BLOCKING-LIMITED RELAXATION BY A FIXED THREADING POPULATION

A strained film relaxes plastically when threading dislocations glide through it and lay misfit dislocations along the interface. Each misfit line that is laid is also an obstacle for threads gliding at right angles to it. The derivation below follows this feedback for a fixed number of threads and gives the relieved strain as a function of the distance glided.

1. Premises and conventions

(P1) The film has fixed thickness, lies on a (001) substrate and is unbounded in the plane. Misfit lines are straight and run along two orthogonal ⟨110⟩ directions, called x and y.

(P2) The total number of threads per unit area is ρ, counting mobile and stopped threads. Half of them glide along ±x and half along ±y. No thread is created, annihilated or lost.

(P3) There are no misfit lines at the start. Each thread is joined to the end of a misfit line and lengthens that line by the distance it glides. All mobile threads have the same speed at a given time, and the driving strain stays above the threshold for glide.

(P4) At each crossing of an orthogonal misfit line a thread is stopped with probability p, where 0 < p ≤ 1, independently of its earlier crossings. A stopped thread stays stopped, and the line it has laid remains. Parallel lines do not stop threads.

(P5) A mobile thread meets orthogonal lines as a Poisson process whose rate is set by the area-averaged line density. This is a mean-field premise: correlations between the positions of surviving threads and of the lines ahead of them are left out.

(P6) Every misfit line has the same effective Burgers component b_eff, which is the magnitude of the component lying in the interface and perpendicular to the line. All lines have the sign that relieves the misfit.

The free run distance l is the distance glided since the start by a thread that has not been stopped. By (P3) it is the same for all mobile threads, and it serves as the independent variable in place of time. The relieved strain δ is counted positive for a film under either sign of misfit.

The two halves of the population start alike and obey the same rules. They therefore share one line density n(l), defined as the misfit length per unit interface area in one array, and one mobile fraction f(l). The initial values are n(0) = 0 and f(0) = 1.

2. From line density to relieved strain

Take a square of side L with edges along x and y. A traverse parallel to x at height y crosses N(y) lines of the y array. Each line shifts the film relative to the substrate by b_eff along x, so the strain relieved on this traverse is b_eff N(y)/L.

The integral of N(y) over y from 0 to L is the total length of y lines in the square, since a segment of length s is crossed by traverses over a height s. That total length is nL². The average of N(y) is therefore nL, and the average relieved strain is

δ = b_eff n.   (1)

The same argument with x and y exchanged gives the same value for the other direction. Thus δ is the strain relieved along each of the two directions, and n counts one array, not the sum of both.

3. Growth of the misfit length

In one array there are ρ/2 threads per unit area, of which a fraction f is mobile. While the free run distance grows by dl, each mobile thread adds a length dl to its line and each stopped thread adds nothing. Hence

dn/dl = (ρ/2) f.   (2)

4. Loss of mobile threads

The rate of encounters follows from the averaging used in section 2. A path of length dl along x, averaged over its height, crosses n dl lines of the y array. By (P5) this average applies to mobile threads. Along a path of free length l, the number of orthogonal lines met is then Poisson distributed with mean

μ(l) = ∫₀ˡ n(l′) dl′.   (3)

A thread passes k lines without being stopped with probability (1 − p)ᵏ. Summing over the Poisson distribution gives the probability that it is still mobile:

f = Σₖ e^(−μ) (μᵏ/k!) (1 − p)ᵏ = e^(−μ) e^(μ(1 − p)) = e^(−pμ),   (4)

with k running from 0 to infinity. The result holds for every p allowed by (P4); no expansion in small p has been made. Since dμ/dl = n, differentiation gives

df/dl = −p n f.   (5)

Each crossing point is counted once in this balance. The thread that arrives second meets the line already laid there, and the thread that laid the line has met no obstacle at that point.

5. Integration

Equations (2) and (5) have a first integral. Differentiating f + (p/ρ)n² and inserting both equations gives

df/dl + (2p/ρ) n dn/dl = −p n f + (2p/ρ) n (ρ/2) f = 0.

The sum therefore keeps its initial value, which is 1:

f = 1 − (p/ρ) n².   (6)

Equation (4) shows that f is positive at every finite l, so n stays below the value

n∞ = √(ρ/p).   (7)

Inserting (6) into (2) leaves one equation for n:

dn/dl = (ρ/2)(1 − n²/n∞²).   (8)

With z = n/n∞ the variables separate:

dz/(1 − z²) = [ρ/(2n∞)] dl = [√(ρp)/2] dl.

The integral of the left side from 0 to z is artanh z, because z lies between 0 and 1. Therefore

n = √(ρ/p) tanh(l√(ρp)/2),   (9)

and by (1)

δ(l) = b_eff √(ρ/p) tanh(l√(ρp)/2).   (10)

This is the relaxation law. Inserting (9) into (6) gives the mobile fraction that belongs to it:

f(l) = 1 − tanh²(l√(ρp)/2) = sech²(l√(ρp)/2).   (11)

The dimensions agree: ρ is an inverse area and p is a pure number, so √(ρ/p) is an inverse length, l√(ρp) is a pure number, and δ is a pure number.

The factors depend on the convention for ρ. If the density per array, ρₐ = ρ/2, is used instead of the total density, the same law reads

δ(l) = b_eff √(2ρₐ/p) tanh(l√(ρₐp/2)).

6. Short runs and saturation

It is convenient to define the length

λ = 2/√(ρp),   (12)

so that the argument of the hyperbolic tangent is l/λ. For l much smaller than λ, the expansion tanh u = u − u³/3 + … gives

δ = (b_eff ρ l/2)(1 − ρp l²/12 + …).   (13)

The leading term is the relaxation without blocking. It does not contain p, because the first threads glide through an interface that has no lines yet. The first correction is quadratic in l: the obstacles must be laid before they can stop anything.

For l much larger than λ the hyperbolic tangent tends to 1, and the relieved strain tends to

δ∞ = b_eff √(ρ/p).   (14)

The distance from saturation follows from the identity 1 − tanh u = 2/(e^(2u) + 1):

1 − δ/δ∞ = 2/(e^(2l/λ) + 1).   (15)

Further gliding cannot carry the relaxation past δ∞, since f tends to zero and the misfit length stops growing. Under the premises, a larger relaxation requires a larger ρ, a smaller p or a larger b_eff. Because of the square root, doubling δ∞ through the thread density alone takes four times as many threads.

At a fixed run distance, blocking lowers the relaxation for every p. To see this, write u = l/λ and

δ = (b_eff ρ l/2)(tanh u)/u.

The derivative of the last factor is

d/du [(tanh u)/u] = (2u − sinh 2u)/(2u² cosh² u),

which is negative for u > 0 because sinh 2u > 2u. Since u grows with p at fixed ρ and l, δ falls as p rises.

7. How far a thread runs

The mean distance actually glided by a thread, with stopped threads included, is the integral of the mobile fraction. By (2),

r(l) = ∫₀ˡ f(l′) dl′ = 2n(l)/ρ.   (16)

In the limit of large l it becomes 2n∞/ρ = 2/√(ρp) = λ. The length λ is thus the mean final run of a thread.

The mean number of lines a thread has met when it stops gives a check on the derivation. A thread meets lines at the rate n per unit length while it is mobile, so this number is

∫₀^∞ n f dl = (2/ρ) ∫₀^(n∞) n dn = n∞²/ρ = 1/p.   (17)

The same value follows from (P4) alone. The probability of stopping at crossing number k is p(1 − p)^(k−1), and the mean of k over this geometric distribution is 1/p. The line densities and run distances found above thus reproduce the blocking rule from which they were derived.

The product λn∞ equals 2/p, twice the mean number of crossings. The factor of two arises because, by (16) and (17), the average of n over the distance actually glided is n∞/2.

8. Run distance and thread density for a required relaxation

Solving (10) for l gives the free run distance at which a chosen relaxation δ* is reached:

l* = λ artanh(δ*/δ∞), for 0 ≤ δ* < δ∞.   (18)

If δ* is equal to or larger than δ∞, no finite run distance suffices. A fixed population can therefore reach δ* at finite l if and only if its density exceeds

ρ_min = p(δ*/b_eff)².   (19)

This condition concerns the supply of mobile threads. The premise on the driving strain must be met in addition. If ε_m is the magnitude of the misfit strain and ε_th the threshold strain for glide at the given thickness, the remaining strain is ε_m − δ. Because δ < δ∞, the drive persists throughout the run whenever ε_m − δ∞ > ε_th.

9. Numerical illustration

Consider a model film of the InGaAs-on-GaAs kind with ρ = 10⁶ cm⁻² and p = 0.1. The effective Burgers component is assumed to be b_eff = 0.2 nm, the misfit strain ε_m = 1 % and the threshold strain ε_th = 0.2 %. The results are those of this model.

Equation (7) gives a final line density of 3160 cm⁻¹ in each array, which corresponds to a mean line spacing of 3.16 µm. The mean final run of a thread is λ = 63.2 µm, and a thread meets on average 10 orthogonal lines by the time it stops. The saturation value is

δ∞ = b_eff √(ρ/p) = 6.32 × 10⁻⁵.

For three free run distances, equations (10) and (11) give the following values. The second column is the leading term of (13), which is the relaxation without blocking.

l (µm) | b_eff ρ l/2 | δ | mobile fraction f
20 | 2.00 × 10⁻⁵ | 1.94 × 10⁻⁵ | 0.906
60 | 6.00 × 10⁻⁵ | 4.68 × 10⁻⁵ | 0.454
200 | 2.00 × 10⁻⁴ | 6.30 × 10⁻⁵ | 0.00714

At the longest of these distances the relaxation is within one percent of saturation. By (18), a fraction 0.9 of δ∞ is reached at l = 93.1 µm.

The saturated relaxation is 0.632 % of the misfit strain. The remaining strain, 0.9937 %, is above the assumed threshold, so the drive persists and the relaxation is limited by blocking.

The plot below shows the relaxation law (10) for p = 0.025, 0.1 and 0.4, with ρ = 10⁶ cm⁻² and b_eff = 0.2 nm held fixed, together with the relaxation without blocking. All curves start along the unblocked line. The larger p is, the sooner the curve bends away from this line and the lower it stays.

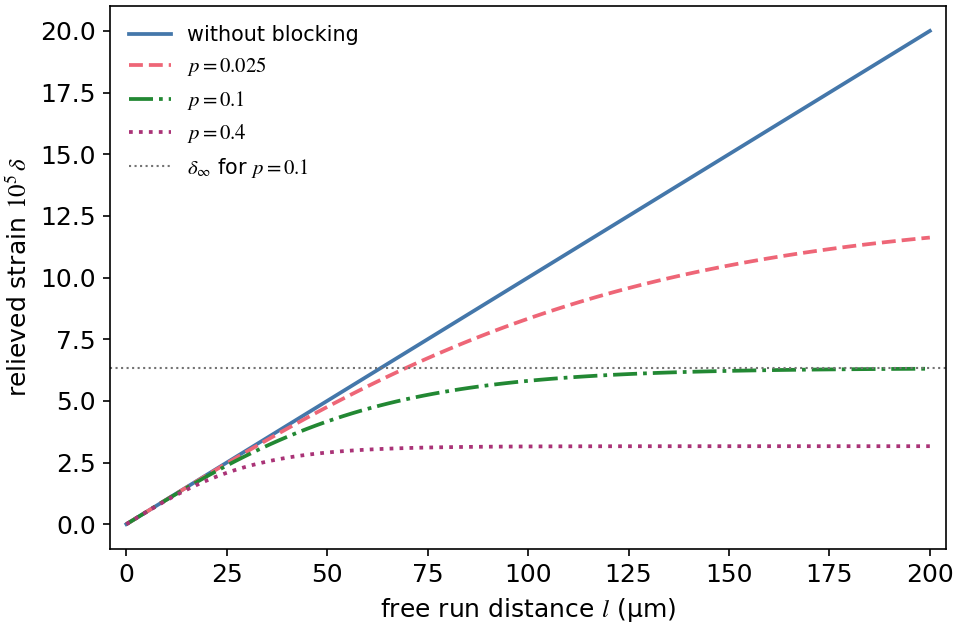

To use up the whole excess strain, δ* = ε_m − ε_th = 0.800 %, a fixed population would need a density above ρ_min = 1.60 × 10¹⁰ cm⁻² by (19). The given density is smaller by a factor of 16000. Without new threads, the model film therefore keeps more than 99 hundredths of its misfit strain, however far the surviving threads glide.